Yes, you can get your crossover width from this plot, even though no axis shows width. I take your question to be: how narrow must a mesa (a small square light-emitting pillar) be before its bare side walls destroy as many carriers as the defects inside it? You need only the feet of the dotted lines.

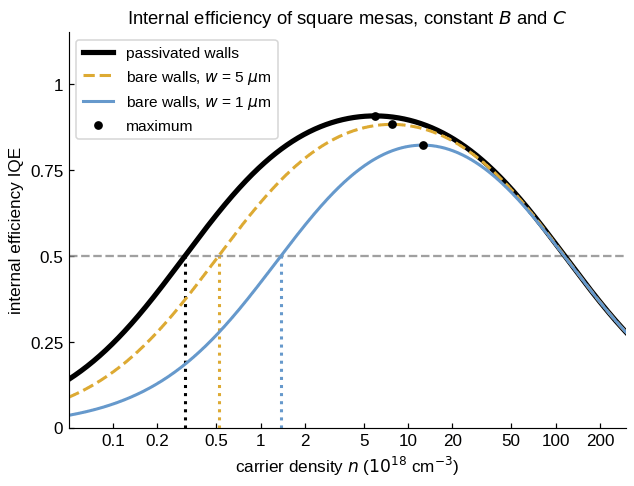

These are model curves in which carriers have three fates at density $n$: loss at defects or walls (rate $An$), light emission ($Bn^2$) and Auger loss ($Cn^3$). The internal efficiency is the light-emitting share.

**What a dotted line tells you.** Where a curve crosses 0.5, emission equals all losses together. On the left-hand side, Auger loss hardly counts. You can check this with the right-hand crossing, just above 100, where Auger loss has grown to match emission. The ratio of Auger loss to emission is proportional to $n$, so at the blue line's foot it is only about 1%. That leaves $An \approx Bn^2$, or

$$n_{1/2} \approx \frac{A}{B}.$$

All three curves share the same $B$, so the feet of the dotted lines act as a scale for $A$.

**Read the feet.** The axis is logarithmic, so halfway between two ticks means the square root of their product. The black foot is a touch left of halfway between 0.2 and 0.5, which gives 0.31. The blue one is close to halfway between 1 and 2, so 1.4. Both are in units of $10^{18}\ \text{cm}^{-3}$.

**Subtract.** Black has passivated walls, which lose nothing here, so 0.31 stands for the interior defects alone. The bare walls of the 1 µm mesa add $1.4 - 0.31 = 1.09$.

**Scale to other widths.** A square of side $w$ has perimeter $4w$ and area $w^2$, so the wall contribution to $A$ goes as $1/w$. It equals the interior contribution when

$$\frac{1.09}{w/(1\ \text{µm})} = 0.31 \quad\Rightarrow\quad w \approx 3.5\ \text{µm},$$

give or take a few tenths for the reading.

**Check your reading.** At 5 µm the walls should add a fifth of 1.09. Add that to 0.31, find the spot on the axis, and see whether the yellow dotted line stands there. This tests your eye rather than nature, because the $1/w$ rule, with carriers spread evenly across the mesa, is built into the curves.

**Why not use the peaks?** They shift with $A$ too, but only as $\sqrt{A}$, so reading errors hurt more. They also lie at densities where a real material's $B$ would start to fall, while the model keeps it constant. The left-hand crossings avoid that region.

**For your decision:** below about 3.5 µm, bare walls are the larger part of $A$, so passivation attacks the bigger problem. What it saves is current: at equal $n$, mesas of the same size emit the same light, and the current needed goes as 1/efficiency. For the 1 µm mesa at $n = 1$, efficiency rises from about 0.42 to 0.76, nearly halving the current. At 100 you save almost nothing.

Run time: a run of the calculation behind this needed under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
